SATURATION WITHOUT PINCH-OFF IN A LONG-CHANNEL pMOSFET

The drain current of a long p-channel transistor levels off as the drain voltage grows, while the hole charge at the drain end stays above zero. The derivation below obtains this from drift and diffusion together. It then finds the output conductance and a saturation voltage that covers weak and strong inversion. At each pause, cover the lines that follow and write down your own next step first.

1. CONVENTIONS AND PREMISES

The body is n-type silicon with uniform donor density N, fully ionised. The coordinate x runs along the channel from the source (x = 0) to the drain (x = L), and z runs from the oxide interface into the body. The channel width is W.

Terminal voltages are counted downward from the body:

VG = V(body) − V(gate), VS = V(body) − V(source), VD = V(body) − V(drain).

With this choice the p-channel equations contain positive voltages. VFB is the value of VG at flat band. The drain current ID is positive when holes flow from source to drain.

Further symbols:

• e is the elementary charge, and φt = kT/e is the thermal voltage.
• ψ(x) is the electrostatic potential of the neutral body minus that of the silicon surface. It is positive when the bands bend upward and attract holes.
• V(x) is the Fermi potential of the body minus the hole quasi-Fermi potential of the channel. At ideal contacts V(0) = VS and V(L) = VD.
• φF is the Fermi potential of the body, defined so that the hole density deep in the body at equilibrium is N exp(−2φF/φt).
• Qi(x) is the hole charge per area, a positive quantity.
• Cox is the oxide capacitance per area, and ε is the permittivity of silicon.

The premises are these:

(a) The channel is long enough for the charge at each x to follow from electrostatics in the z direction alone.
(b) Holes form a thin sheet at the surface potential, are non-degenerate, and obey the Einstein relation D = μφt with constant mobility μ.
(c) The current is steady, with no gate leakage and no generation or recombination, so ID is the same at every x.
(d) The donor charge is that of a fully depleted layer with a sharp edge.
(e) VG lies above VFB, and the hole charge is represented by its tangent as a function of ψ, taken where that charge vanishes.

2. HOW MUCH HOLE CHARGE DOES THE GATE HOLD?

A depleted layer of width w has ψ = eNw²/(2ε) and charge eNw. Eliminating w gives the donor charge per area

Qb = √(2eεNψ) = γ Cox √ψ, with γ = √(2eεN)/Cox.

The voltage across the oxide is VG − VFB − ψ, and Gauss's law equates Cox times this voltage to the total silicon charge Qi + Qb. Hence

Qi = Cox (VG − VFB − ψ − γ√ψ).

PAUSE. At a fixed gate voltage, which value of ψ leaves no hole charge? Predict the equation for it before reading on.

Call this value ψsa. It satisfies ψsa + γ√ψsa = VG − VFB, a quadratic equation in √ψsa whose positive root gives

ψsa = [√(VG − VFB + γ²/4) − γ/2]².

This is the depletion value of the surface potential: the donors alone balance the gate there. It depends on VG and not on VD.

The slope of Qi at ψsa is −nCox, where

n = 1 + γ/(2√ψsa).

Premise (e) therefore reads

Qi = nCox (ψsa − ψ).

It is convenient to measure the charge in units of 2nCoxφt:

q = Qi/(2nCoxφt), so that ψ = ψsa − 2φt q.   (1)

The last relation already contains a clue: the surface potential reaches ψsa when q reaches zero, and not before.

3. THE CURRENT WITH BOTH TRANSPORT TERMS

The electric field along the channel is +dψ/dx, because ψ is counted downward from the body potential. Holes drift along this field and diffuse toward lower density:

ID = μW (Qi dψ/dx − φt dQi/dx).   (2)

PAUSE. Insert relation (1) into (2). Which term will carry a factor q, and which will not?

From (1), dψ = −2φt dq and dQi = 2nCoxφt dq. Therefore

ID dx = −2nμWCoxφt² (2q + 1) dq.   (3)

The term 2q comes from drift and the term 1 from diffusion. Their local shares of the current are 2q/(2q + 1) and 1/(2q + 1). Diffusion thus carries the larger share wherever q < 1/2.

Let qs and qd be the values of q at source and drain. Integrating (3) from x = 0 to x = L, with β = μCoxW/L, gives

ID = 2nβφt² (if − ir), if = qs² + qs, ir = qd² + qd.   (4)

Here if and ir are the dimensionless forward and reverse currents. The first depends on conditions at the source and the second on conditions at the drain.

4. FROM CHARGE TO TERMINAL VOLTAGE

Equation (4) needs qs and qd as functions of the applied voltages. The same current can be written with the gradient of the quasi-Fermi potential:

ID = μW Qi dV/dx.

Equating this to (2) and dividing by μWQi gives

dV = dψ − φt dQi/Qi = −φt (2 + 1/q) dq.

PAUSE. Integrate this. What kind of function of q will appear beside the linear term?

The integral is

2q + ln q = (VP − V)/φt,   (5)

with VP a constant along the channel. To find VP, consider (5) for V far above VP. Then q tends to zero, and (5) reduces to

q → exp((VP − V)/φt).

The same limit can be computed from the hole density. Boltzmann statistics give the density at the surface as N exp((ψ − 2φF − V)/φt). When the holes are few, the surface field is that of the donors, Es = √(2eNψ/ε). Taking this field as constant through the thin hole layer, the density falls as exp(−Es z/φt). The integral of this factor over z from 0 to ∞ is φt/Es, so

Qi = eN (φt/Es) exp((ψ − 2φF − V)/φt).

Since eN/Es = √(eNε/(2ψ)) = γCox/(2√ψ), and ψ tends to ψsa,

Qi → (n − 1) Cox φt exp((ψsa − 2φF − V)/φt).

Dividing by 2nCoxφt and comparing with the limit of (5) gives

VP = ψsa − 2φF + φt ln[(n − 1)/(2n)].   (6)

All constants are now fixed by the gate voltage, the temperature and the structure.

5. WHY THE CHANNEL DOES NOT PINCH OFF

PAUSE. Raise VD without limit while VG and VS stay fixed. Does qd reach zero at some finite VD? Decide from equation (5).

The left side of (5) rises steadily with q, from −∞ as q → 0 to +∞ as q → ∞. Hence for every finite VD there is one solution, and it is positive. Rewriting (5) at the drain shows how it behaves:

qd = exp((VP − VD)/φt) exp(−2qd).   (7)

The second factor lies below 1, so qd is smaller than exp((VP − VD)/φt) and tends to zero as VD grows. The second factor then tends to 1, which gives the asymptotic law

qd ≃ exp((VP − VD)/φt).   (8)

By (1), the surface potential at the drain is

ψL = ψsa − 2φt qd.

It approaches the depletion value ψsa(VG) from below and does not reach it at finite VD.

Now compare this with a channel in which diffusion is omitted. Equation (3) then loses the term 1. For qd = 0 its integral is q² = qs²(1 − x/L). The field along the channel becomes

dψ/dx = −2φt dq/dx = φt qs²/(qL),

which diverges at the drain, where q = 0. A vanishing charge has to carry a finite drift current, and this demands an infinite field.

PAUSE. Restore diffusion. What happens to the field at the drain?

Equations (3) and (4) give

dψ/dx = 2φt (if − ir)/[L(2q + 1)].

For VD → ∞ the field at x = L tends to 2φt if/L, a finite value. The current there is carried by diffusion, since the drift share 2q/(2q + 1) tends to zero. The singular point has disappeared from the model.

6. THE OUTPUT CONDUCTANCE

The output conductance is gds = ∂ID/∂VD at fixed VG and VS. In (4) the drain voltage enters through qd. Differentiating (5) at the drain gives

dqd/dVD = −qd/[φt(2qd + 1)].

PAUSE. The derivative of ir with respect to qd is 2qd + 1. What will cancel?

The two factors 2qd + 1 cancel, and

gds = −2nβφt² (2qd + 1) dqd/dVD = 2nβφt qd.   (9)

The output conductance is proportional to the hole charge left at the drain. Inserting (8) gives its asymptotic form:

gds ≃ 2nβφt exp((VP − VD)/φt).   (10)

The conductance falls by a factor exp(1) for each additional φt of drain voltage. It stays positive at every finite VD, so ID keeps rising toward its limit 2nβφt² if. Saturation in this model is an approach to a limit, without a voltage at which it begins.

7. CHOOSING A SATURATION VOLTAGE

Because there is no special point on the curve, a saturation voltage requires a stated criterion. Choose a number r between 0 and 1 and call the transistor saturated when

qd = r qs.

By (9), this is the drain voltage at which gds has fallen to the fraction r of its value at VD = VS.

PAUSE. You have equation (5) at the source and at the drain. How can VP be removed?

Subtract the drain equation from the source equation:

(VD − VS)/φt = 2(qs − qd) + ln(qs/qd).

The criterion turns the right side into 2(1 − r)qs + ln(1/r). The source charge follows from the forward current: qs² + qs = if has the positive root

qs = √(if + 1/4) − 1/2.

The saturation voltage between drain and source is therefore

VDSsat = φt {2(1 − r)[√(if + 1/4) − 1/2] + ln(1/r)}.   (11)

Two limits show its structure. In weak inversion if → 0, the bracket vanishes, and VDSsat → φt ln(1/r). For r = 0.01 this is 4.6 φt, independent of the gate voltage. In strong inversion, if ≫ 1, the leading term is 2(1 − r)φt√if, which grows with the gate drive.

How close is the current to its limit at this voltage? Dividing ir by if with qd = r qs gives the missing fraction

ir/if = r(1 + r qs)/(1 + qs).   (12)

Since r < 1, this is smaller than r for every positive qs, and it tends to r in weak inversion.

8. NUMERICAL ILLUSTRATION: A SILICON pMOSFET AT 400 K

The relative permittivity of silicon is 11.7, a compiled value for room temperature (Ioffe Institute); the model assumes the same value at 400 K. The other parameters are assumed for a model transistor:

• donor density N = 10¹⁷ cm⁻³
• oxide capacitance Cox = 0.007 F/m²
• body Fermi potential φF = 0.34 V at the operating temperature
• hole mobility μ = 100 cm²/(V s)
• width-to-length ratio W/L = 10

The source is tied to the body, so VS = 0. The gate drive is VG − VFB = 1.5 V and the drain voltage is VD = 0.8 V. In ordinary polarity the drain thus lies 0.8 V below the source.

PAUSE. Before computing, list the order of the steps. The gate fixes ψsa, then n, then VP; equation (5) gives qs and qd; the current and VDSsat follow.

Step 1. The thermal voltage is φt = 0.0345 V.

Step 2. The body coefficient is γ = 0.260 V^(1/2). The depletion value of the surface potential is ψsa = 1.21 V, and the slope factor is n = 1.12.

Step 3. Equation (6) gives VP = 0.432 V.

Step 4. Solving (5) with V = 0 gives qs = 5.42, hence if = 34.8.

Step 5. With r = 0.01, equation (11) gives

VDSsat = 0.529 V, or 15.3 φt.

The weak-inversion limit at the same temperature is 0.159 V. At VDSsat the current is short of its limit by the fraction 0.00164, from (12).

Step 6. The chosen drain voltage exceeds VDSsat. Solving (5) at the drain gives qd = 2.30 × 10⁻⁵. The hole density there is still 7.76 × 10⁶ cm⁻², and ψL lies 1.59 × 10⁻⁶ V below ψsa.

Step 7. Equation (4) gives ID = 6.47 × 10⁻⁵ A, and the asymptotic law (10) gives

gds = 1.24 × 10⁻⁹ A/V.

The model transistor is saturated by the chosen criterion, with a positive hole charge at its drain.

The full output conductance (9) lies below its asymptotic form (10) at low drain voltage, and the two merge once VD is well above VP = 0.432 V. Both are plotted against VD for the model transistor, with VG − VFB = 1.5 V, VS = 0 and a temperature of 400 K held fixed. On the logarithmic scale the full curve bends into a falling straight line: the conductance keeps decreasing exponentially and stays positive.

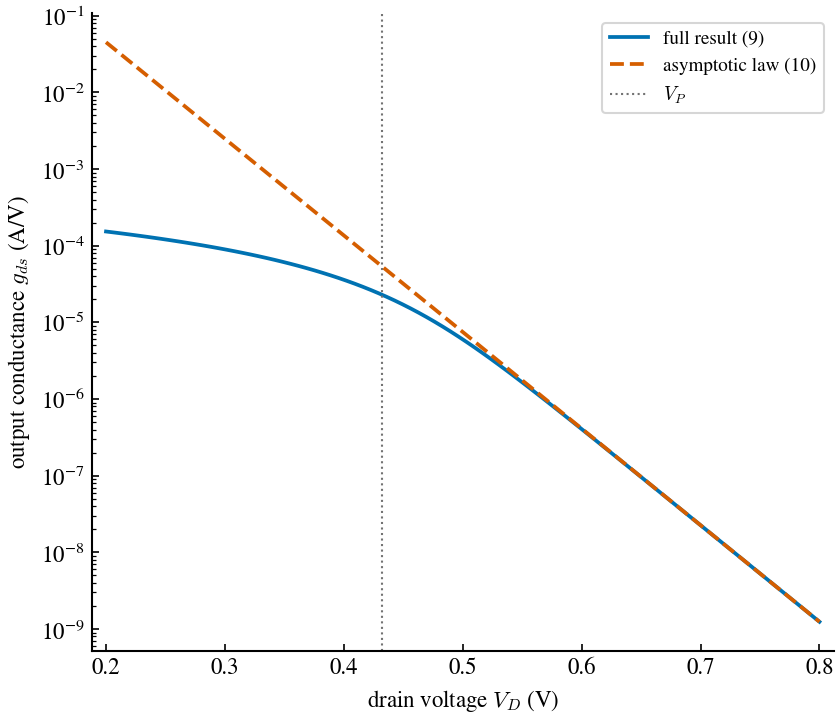

